\section*{Vacancy diffusivity and denuded depth from rapid-cooling data}

A wafer that cools from a high temperature loses vacancies to an absorbing surface for as long as they remain mobile. The depth of the depleted layer therefore records the diffusivity integrated over the cooling ramp. We derive this depth for a linear ramp, invert six depth readings for the activation energy and the prefactor of the diffusivity, and carry the errors of the readings through to the parameters and to a cooling recipe.

\subsection*{The data and the problem}

Six silicon wafers of thickness $H=775\,\mu$m are cooled from a start temperature $T_0$ at a constant rate $q$ to $T_f=400\,^\circ$C. The reading for each wafer is the half-value depth $w$, at which the vacancy concentration left after cooling is half its bulk value. Run 1, cooled from $1250\,^\circ$C at $10$ K/s, is the reference run; its start temperature and rate are called $T_r$ and $q_r$. All readings are made for this exercise and rounded to whole micrometres. The parameters inferred from them belong to the model below and are not material data for silicon.

\begin{center}
\begin{tabular}{cccc}
\hline
Run & $T_0$ ($^\circ$C) & $q$ (K/s) & $w$ ($\mu$m) \\
\hline
1 & 1250 & 10 & 81 \\
2 & 1250 & 20 & 56 \\
3 & 1250 & 40 & 41 \\
4 & 1200 & 10 & 65 \\
5 & 1150 & 10 & 55 \\
6 & 1100 & 10 & 44 \\
\hline
\end{tabular}
\end{center}

The errors of $\ln w$ are taken to be independent, with zero mean and standard deviation $\sigma=0.02$, rounding included. This is a relative uncertainty of $2$\,\% in each depth. Temperatures and rates are first treated as free of error, and calibration errors are added afterwards. A value after $\pm$ is one standard deviation, $k$ is Boltzmann's constant, and temperatures in formulas are absolute.

One further reading comes from a companion wafer of run 1 that has received an oxygen precipitation anneal. Its denuded depth, the thickness of the layer without precipitates, is $d=53\,\mu$m, with an independent relative uncertainty $\sigma_d$ of $3$\,\%.

The problem is to find the activation energy and prefactor of the vacancy diffusivity, the vacancy threshold for precipitation, and the cooling rate that gives a denuded depth $d_t=30\,\mu$m, each with its uncertainty.

\subsection*{The forward model}

The model rests on five premises.
\begin{enumerate}
\item At the start of cooling the vacancy concentration $C_V$ has a uniform value $C_b$, which may differ between start temperatures.
\item Vacancies move by Fickian diffusion with $D_V=D_0\exp(-E/kT)$, where $D_0$ and $E$ are constants. There is no generation, recombination or trapping in the bulk.
\item The temperature is uniform through the wafer and falls as $T=T_0-qt$. The profile is frozen when $T$ reaches $T_f$.
\item The wafer fills the half-space $x>0$, and its surface is a perfect sink: $C_V(0,t)=0$ throughout the ramp.
\item In the later anneal, oxygen precipitates form where the frozen concentration exceeds a threshold $C_*<C_b$, and none form elsewhere.
\end{enumerate}

Because $D_V$ depends on time and not on position, it can be absorbed into a new variable $\tau$ with the dimension of an area:
\begin{equation}
\frac{\partial C_V}{\partial t}=D_V(t)\frac{\partial^2 C_V}{\partial x^2},\qquad
\tau=\int_0^t D_V\,dt',\qquad
\frac{\partial C_V}{\partial\tau}=\frac{\partial^2 C_V}{\partial x^2}.
\end{equation}
The function $C_b\,\mathrm{erf}[x/(2\sqrt{\tau})]$ solves the last equation, vanishes at $x=0$, and tends to $C_b$ as $\tau\to0$ at any $x>0$. Writing $L^2$ for the final value of $\tau$ and using $dt=-dT/q$, we obtain the frozen profile
\begin{equation}\label{eq:profile}
C_V(x)=C_b\,\mathrm{erf}\left(\frac{x}{2L}\right),\qquad
L^2=\frac{D_0}{q}\int_{T_f}^{T_0}e^{-E/kT}\,dT .
\end{equation}

We replace the lower limit by zero and compute the part so added once $E$ is known. Define
\begin{equation}
u=\frac{E}{kT_0},\qquad \theta=\frac{kT_0^2}{E}=\frac{T_0}{u},
\end{equation}
and substitute $v=E/kT-u$. Then $T=T_0/(1+v/u)$ and $dT=-\theta\,(1+v/u)^{-2}dv$, so that
\begin{equation}\label{eq:L}
L^2=\frac{D_V(T_0)\,kT_0^2}{Eq}\,g(u),\qquad
g(u)=\int_0^\infty\frac{e^{-v}\,dv}{(1+v/u)^2}.
\end{equation}
In terms of the exponential integral $\mathcal{E}_2(u)=\int_1^\infty y^{-2}e^{-uy}dy$, the factor is $g=u\,e^u\,\mathcal{E}_2(u)$. The ramp thus produces the same profile as a hold at $T_0$ for the time $\theta g/q$.

For $y>0$ we have $1-2y<(1+y)^{-2}<1$. Putting $y=v/u$ and integrating with the weight $e^{-v}$ gives $1-2/u<g<1$. Hence
\begin{equation}\label{eq:lead}
L^2\simeq\frac{D_V(T_0)\,kT_0^2}{Eq}\qquad(kT_0\ll E).
\end{equation}
Since $E$ is an unknown, the condition cannot be checked in advance, and we keep $g$ in the inversion.

The half-value depth and the denuded depth are both fixed multiples of $L$:
\begin{equation}\label{eq:depths}
w=2\eta L,\quad \mathrm{erf}\,\eta=\frac12;\qquad
d=2\xi L,\quad \mathrm{erf}\,\xi=f=\frac{C_*}{C_b}.
\end{equation}
Here $\eta=0.4769$. At fixed $T_0$ and $C_b$, both depths scale as $q^{-1/2}$, whatever the value of $u$. The half-value depth does not involve $C_b$ or $C_*$, so it can be compared between start temperatures without knowing either.

Two derivatives will carry the errors. Differentiating the integral in (\ref{eq:profile}) with respect to its upper limit gives $\partial L^2/\partial T_0=D_V(T_0)/q$. With the lower limit at zero, multiplying $E$ and $T_0$ by a common factor multiplies the integral by that factor, so by Euler's theorem on homogeneous functions the two logarithmic derivatives add up to one. At fixed $D_0$ and $q$,
\begin{equation}\label{eq:sens}
\frac{\partial\ln L^2}{\partial\ln T_0}=\frac{u}{g}\equiv m,\qquad
\frac{\partial\ln L^2}{\partial\ln E}=1-m .
\end{equation}

\subsection*{Checking the rate law}

Runs 1 to 3 share a start temperature, so they test the exponent in $w\propto q^{n}$ without any knowledge of $D_0$ or $E$. Their rates are equally spaced in $\ln q$. The least-squares slope through three equally spaced points equals the slope between the outer two, which gives
\begin{equation}
n=\frac{\ln(w_3/w_1)}{\ln(q_3/q_1)},\qquad
\sigma_n=\frac{\sqrt2\,\sigma}{\ln(q_3/q_1)} .
\end{equation}
The result is $n=-0.491\pm0.020$, within one standard deviation of $-1/2$. We fix the exponent at $-1/2$ from here on.

These three runs all measure the same combination $D_V(T_r)\,\theta g$. Any value of $E$ can be matched to them by a suitable $D_0$. Separating the two parameters requires the runs with other start temperatures.

\subsection*{Inverting the depths}

We reduce each reading to the reference rate and take its logarithm, with $\ell=1\,\mu$m as the unit:
\begin{equation}
z_i=\ln\frac{w_i}{\ell}+\frac12\ln\frac{q_i}{q_r}.
\end{equation}
As unknowns we choose $E$ and $a=\ln(w_r/\ell)$, where $w_r$ is the model's half-value depth under the reference conditions. Let $T_i$ be the start temperature of run $i$, and let the subscripts $i$ and $r$ on $u$, $\theta$, $g$ and $m$ denote values at $T_i$ and $T_r$. Dividing (\ref{eq:L}) for run $i$ by the same equation for the reference removes $D_0$, and the model predicts $z_i=a+h_i(E)$ with
\begin{equation}\label{eq:h}
h_i(E)=\ln\frac{T_i}{T_r}-\frac{E}{2k}\left(\frac1{T_i}-\frac1{T_r}\right)+\frac12\ln\frac{g_i}{g_r}.
\end{equation}
By (\ref{eq:sens}), the sensitivity of run $i$ to the activation energy is
\begin{equation}
s_i=\frac{dh_i}{dE}=-\frac{m_i-m_r}{2E}.
\end{equation}

All $z_i$ have the same variance, so we minimise the unweighted sum of squares
\begin{equation}
\chi^2=\frac1{\sigma^2}\sum_{i=1}^{N}\left(z_i-a-h_i\right)^2,\qquad N=6 .
\end{equation}
A bar will denote the mean over the runs. Setting the derivative with respect to $a$ to zero gives the first equation below, and inserting that into the derivative with respect to $E$ gives the second:
\begin{equation}\label{eq:normal}
a=\bar z-\bar h,\qquad \sum_i\left(z_i-h_i\right)\left(s_i-\bar s\right)=0 .
\end{equation}
The second is one equation in the single unknown $E$. A starting value follows from runs 1 and 6 by setting $g=1$ in (\ref{eq:h}):
\begin{equation}
E_{\mathrm{start}}=\frac{2k\,\ln[w_1T_6/(w_6T_1)]}{1/T_6-1/T_1}=1.22\ \mathrm{eV}.
\end{equation}
A root search around this value, with $g$ restored and all six runs included, gives $E=1.220$ eV and $w_r=80.4\,\mu$m. The next table lists the fitted depths, the residuals $(z_i-a-h_i)/\sigma$ and the sensitivities.

\begin{center}
\begin{tabular}{ccccc}
\hline
Run & fitted $w$ ($\mu$m) & residual & $m_i$ & $s_i$ (eV$^{-1}$) \\
\hline
1 & $80.4$ & $0.39$ & $11.14$ & $0$ \\
2 & $56.8$ & $-0.74$ & $11.14$ & $0$ \\
3 & $40.2$ & $1.00$ & $11.14$ & $0$ \\
4 & $66.6$ & $-1.19$ & $11.46$ & $-0.131$ \\
5 & $54.5$ & $0.50$ & $11.80$ & $-0.271$ \\
6 & $44.0$ & $0.05$ & $12.17$ & $-0.421$ \\
\hline
\end{tabular}
\end{center}

No residual reaches two standard deviations. The minimum is $\chi^2=3.4$, below the expectation $N-2=4$ for a linearised fit of two parameters, so the scatter is compatible with the stated errors.

The diffusivity $D_r=D_V(T_r)$ and the prefactor now follow from (\ref{eq:depths}) and (\ref{eq:L}):
\begin{equation}\label{eq:D}
L_r=\frac{w_r}{2\eta},\qquad D_r=\frac{q_rL_r^2}{\theta_r g_r},\qquad D_0=D_r\,e^{u_r}.
\end{equation}
With $u_r=9.29$, $\theta_r=164$ K and $g_r=0.834$, the reference ramp is equivalent to a hold of $13.7$ s at $T_r$. We find $L_r=84.3\,\mu$m, $D_r=519\,\mu\mathrm{m}^2$/s and $D_0=0.056\ \mathrm{cm}^2$/s.

\subsection*{How random errors carry through}

Let the data change by small amounts $\delta z_i$. We linearise the model about the fit, so that its predictions change by $\delta a+s_i\,\delta E$. Minimising the sum of squares is then a straight-line regression of $\delta z_i$ on $s_i$, with the solution
\begin{equation}\label{eq:lin}
\delta E=\frac1S\sum_i(s_i-\bar s)\,\delta z_i,\qquad
\delta a=\overline{\delta z}-\bar s\,\delta E,\qquad
S=\sum_i(s_i-\bar s)^2 .
\end{equation}
All uncertainties below are first-order results in this sense. For independent errors of variance $\sigma^2$, the mean $\overline{\delta z}$ has variance $\sigma^2/N$ and $\delta E$ has variance $\sigma^2/S$. Their covariance is proportional to $\sum_i(s_i-\bar s)$, which vanishes. The present runs have $\bar s=-0.137\ \mathrm{eV}^{-1}$ and $S=0.155\ \mathrm{eV}^{-2}$, so
\begin{equation}
\sigma_E=\frac{\sigma}{\sqrt S}=0.051\ \mathrm{eV},\qquad
E=(1.22\pm0.05)\ \mathrm{eV}.
\end{equation}

Any positive quantity $P$ computed from the two parameters changes by $\delta\ln P=A\,\delta a+B\,\delta E$, with coefficients $A$ and $B$ given by its derivatives. In terms of the two uncorrelated errors this is $A\,\overline{\delta z}+(B-A\bar s)\,\delta E$, and therefore
\begin{equation}\label{eq:var}
\sigma_{\ln P}^2=\sigma^2\left[\frac{A^2}{N}+\frac{(B-A\bar s)^2}{S}\right].
\end{equation}
For $w_r$ the coefficients are $A=1$ and $B=0$. For the prefactor, $\delta\ln L_r^2=2\,\delta a$ and (\ref{eq:sens}) give
\begin{equation}\label{eq:dD0}
\delta\ln D_0=2\,\delta a+(m_r-1)\frac{\delta E}{E}.
\end{equation}
Since $\ln D_r=\ln D_0-u_r$, the change of $\ln D_r$ is this expression minus $u_r\,\delta E/E$. Equation (\ref{eq:var}) then yields the following standard deviations.

\begin{center}
\begin{tabular}{cccc}
\hline
$P$ & $A$ & $B$ & $\sigma_{\ln P}$ \\
\hline
$w_r$ & $1$ & $0$ & $0.011$ \\
$D_r$ & $2$ & $(m_r-1-u_r)/E$ & $0.052$ \\
$D_0$ & $2$ & $(m_r-1)/E$ & $0.44$ \\
\hline
\end{tabular}
\end{center}

The same data fix the reference depth to $1.1$\,\% and the diffusivity at $T_r$ to $5.2$\,\%, while they leave the prefactor uncertain by a factor of $1.55$. The prefactor is the diffusivity extrapolated to $1/T=0$, and the extrapolation adds the term $u_r\,\delta E/E$ to its error.

That term also ties the errors of $D_0$ and $E$ together. The covariance of $\ln P$ and $E$ is $(B-A\bar s)\,\sigma_E^2$, so their correlation coefficient is
\begin{equation}
\rho=\frac{(B-A\bar s)\,\sigma_E}{\sigma_{\ln P}},
\end{equation}
which for $P=D_0$ equals $0.9993$. Solving (\ref{eq:dD0}) for $\delta a$ and adding the contributions of $\ln D_0$ and $E$ as if they were independent would give $0.30$ for the standard deviation of $\ln w_r$, in place of the correct $0.011$. A depth prediction made from $D_0$ and $E$ therefore needs their correlation as well as their separate uncertainties.

The formula for $\sigma_E$ also shows how to distribute the runs. For values $s_i$ confined to an interval of width $\Delta s$, Popoviciu's inequality gives $S\le N\Delta s^2/4$, with equality when half the values lie at each end. Three runs at $1250\,^\circ$C and three at $1100\,^\circ$C would give $\sigma_E=0.039$ eV. With two temperatures and two parameters, that design would leave no test of the Arrhenius form.

Which of the present runs fix the activation energy? The figure shows the six depths, reduced to $q_r=10$ K/s as $w\sqrt{q/q_r}$, against the absolute start temperature, together with the fit for $E=1.22$ eV and the curves for $E\pm2\sigma_E$ with $a$ readjusted according to (\ref{eq:lin}). The curves cross near run 4 and separate towards both ends, so the hottest and coldest runs carry most of the information on $E$, while those between them mainly test the form of the curve.

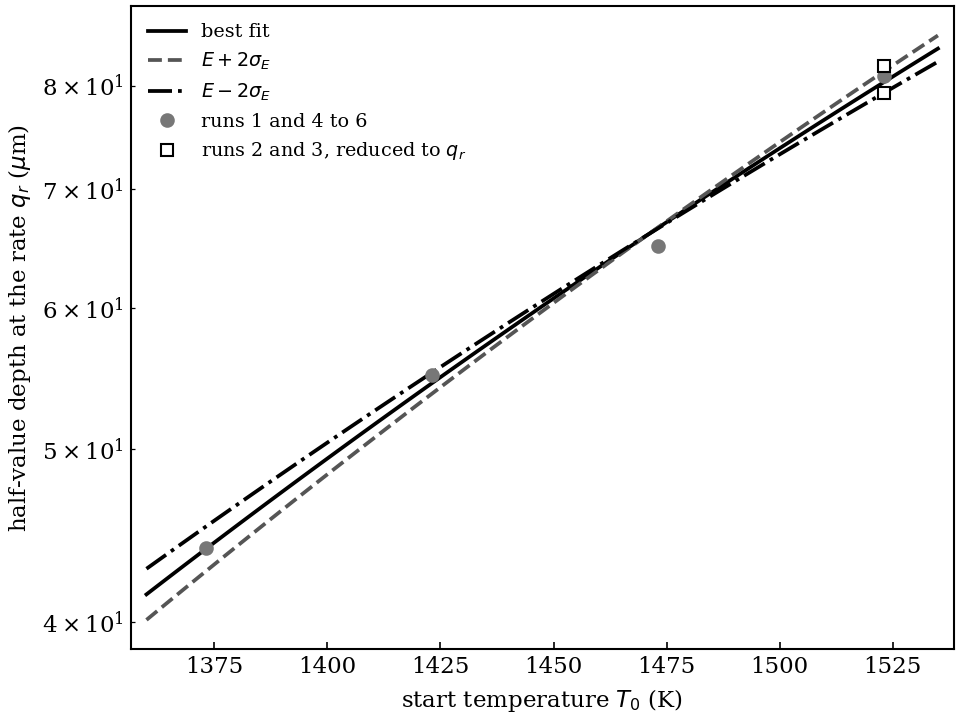

\subsection*{How calibration errors carry through}

Equation (\ref{eq:lin}) applies equally to errors that the runs share. If all depths are read too large by a small fraction $\epsilon$, every $\delta z_i$ equals $\epsilon$. Then $\delta E=0$ and $\delta a=\epsilon$, and both $D_r$ and $D_0$ come out too large by the fraction $2\epsilon$. If all cooling rates are recorded too large by the fraction $\epsilon$, the ratios $q_i/q_r$ and the fit are unchanged, and (\ref{eq:D}) makes both diffusivities too large by $\epsilon$.

A thermometer offset acts differently, because the sensitivity to temperature varies from run to run. If the true start temperatures exceed the recorded ones by $\delta T$, equation (\ref{eq:sens}) gives
\begin{equation}
\delta z_i=\frac{m_i}{2T_i}\,\delta T .
\end{equation}
In the reference run the depth changes by $0.37$\,\% per kelvin. For an assumed offset $\delta T=5$ K, equation (\ref{eq:lin}) gives $\delta E=-0.009$ eV, smaller in magnitude than $\sigma_E$, and the inferred $D_r$ is too large by $3.0$\,\%. Repeating the whole set of runs multiplies $N$, $S$ and the sum in (\ref{eq:lin}) by the same factor. It therefore reduces the random errors and leaves these shifts as they are.

\subsection*{The threshold and the cooling recipe}

The denuded depth contains the product $\xi L$, so by itself it cannot separate the threshold from the diffusivity. The fitted half-value depth supplies $L$, and (\ref{eq:depths}) gives
\begin{equation}
\xi=\eta\,\frac{d}{w_r}=0.314,\qquad f=\mathrm{erf}\,\xi .
\end{equation}
Differentiation gives $\delta f=(2/\sqrt\pi)\,\xi e^{-\xi^2}(\delta\ln d-\delta a)$. The reading $d$ is independent of the six that fixed $a$, so
\begin{equation}
\sigma_f=\frac{2}{\sqrt\pi}\,\xi e^{-\xi^2}\sqrt{\sigma_d^2+\sigma_{\ln w_r}^2}.
\end{equation}
The threshold is $f=0.343\pm0.010$, expressed as a fraction of the bulk concentration of the reference run. Depth readings do not determine $C_*$ itself, since scaling $C_*$ and $C_b$ together changes none of them.

For the recipe we keep $T_0=T_r$, the bulk concentration and the precipitation anneal unchanged. Then $\xi$ is fixed, $d^2q$ is constant, and the required rate is
\begin{equation}\label{eq:recipe}
q_t=q_r\left(\frac{d}{d_t}\right)^2,\qquad \frac{\sigma_{q_t}}{q_t}=2\sigma_d .
\end{equation}
A denuded depth of $30\,\mu$m calls for $q_t=(31.2\pm1.9)$ K/s, which lies inside the range of rates covered by runs 1 to 3. Neither $D_0$ nor $E$ enters (\ref{eq:recipe}), so their uncertainties do not affect this rate.

\subsection*{Checking the premises with the fitted parameters}

\emph{The factor $g$.} Using (\ref{eq:lead}) in place of (\ref{eq:L}) at the fitted $E$ would multiply the inferred $D_r$ by $g_r$ and so lower it by $17$\,\%. This exceeds the random uncertainty of $D_r$, which justifies keeping $g$ at $kT_r/E=0.11$.

\emph{The end of the ramp.} Applying (\ref{eq:L}) at a temperature $T$ and at $T_0$ shows that the fraction of $L^2$ accumulated below $T$ is
\begin{equation}\label{eq:r}
r(T)=\frac{D_V(T)}{D_V(T_0)}\cdot\frac{T^2\,g(E/kT)}{T_0^2\,g(u)} .
\end{equation}
The part added by extending the integral to zero is $r(T_f)$. It is largest for the lowest start temperature, where it equals $5.7 \times 10^{-6}$, less than a hundredth of $\sigma$.

\emph{The back surface.} Let the wafer absorb vacancies at both faces, and consider the deficit $1-C_V/C_b$. The functions $\mathrm{erfc}[x/(2\sqrt\tau)]$ and $\mathrm{erfc}[x/(2\sqrt\tau)]+\mathrm{erfc}[(H-x)/(2\sqrt\tau)]$ both solve the diffusion equation and start from zero inside the wafer. At the faces the first is at most one and the second at least one, so by the maximum principle the deficit lies between them. The back surface thus changes $C_V/C_b$ by at most $\mathrm{erfc}[(H-x)/(2L)]$. At the half-value depth of run 1, the deepest profile, this bound is $5.6 \times 10^{-9}$.

\emph{The surface condition.} Premise 4 sets the surface concentration to zero from the start of the ramp. To find what depends on this, let it fall gradually as $C_V(0)=C_b\,r^\gamma$, where $r=1-\tau/L^2$ is the fraction of $L^2$ still to come and $\gamma>0$ is the same in all runs. By (\ref{eq:r}), with its second factor replaced by one, this law describes a surface concentration of Arrhenius form with the energy $\gamma E$.

Each decrement $C_b\,\gamma r^{\gamma-1}|dr|$ of the surface value spreads inward over the remaining interval $rL^2$ of $\tau$. Adding the responses by Duhamel's principle gives
\begin{equation}
1-\frac{C_V(x)}{C_b}=\int_0^1\gamma\,r^{\gamma-1}\,\mathrm{erfc}\left(\frac{x}{2L\sqrt r}\right)dr .
\end{equation}
As $\gamma\to\infty$ the weight concentrates at $r=1$ and (\ref{eq:profile}) is recovered. For finite $\gamma$ the profile still depends on $x$ and $L$ through $x/L$, so $w=2\eta_\gamma L$ with a new constant $\eta_\gamma$. An assumed $\gamma=3$ gives $\eta_\gamma=0.401$ in place of $\eta=0.477$. A surface concentration that vanishes at the end of the ramp is therefore not sufficient for the profile (\ref{eq:profile}).

The constant cancels in (\ref{eq:h}), so the six readings are fitted equally well by both surface laws and cannot distinguish them. By (\ref{eq:D}), the inferred $D_r$ and $D_0$ are multiplied by $(\eta/\eta_\gamma)^2=1.41$, a shift of $D_r$ larger than its random uncertainty. The diffusivities, and the threshold $f$ that was read from the shape of the profile, are thus conditional on the perfect sink. The activation energy $E=(1.22\pm0.05)$ eV, the scaling of the denuded depth as $q^{-1/2}$ and the rate $q_t=(31.2\pm1.9)$ K/s hold for every value of $\gamma$ shared by the runs.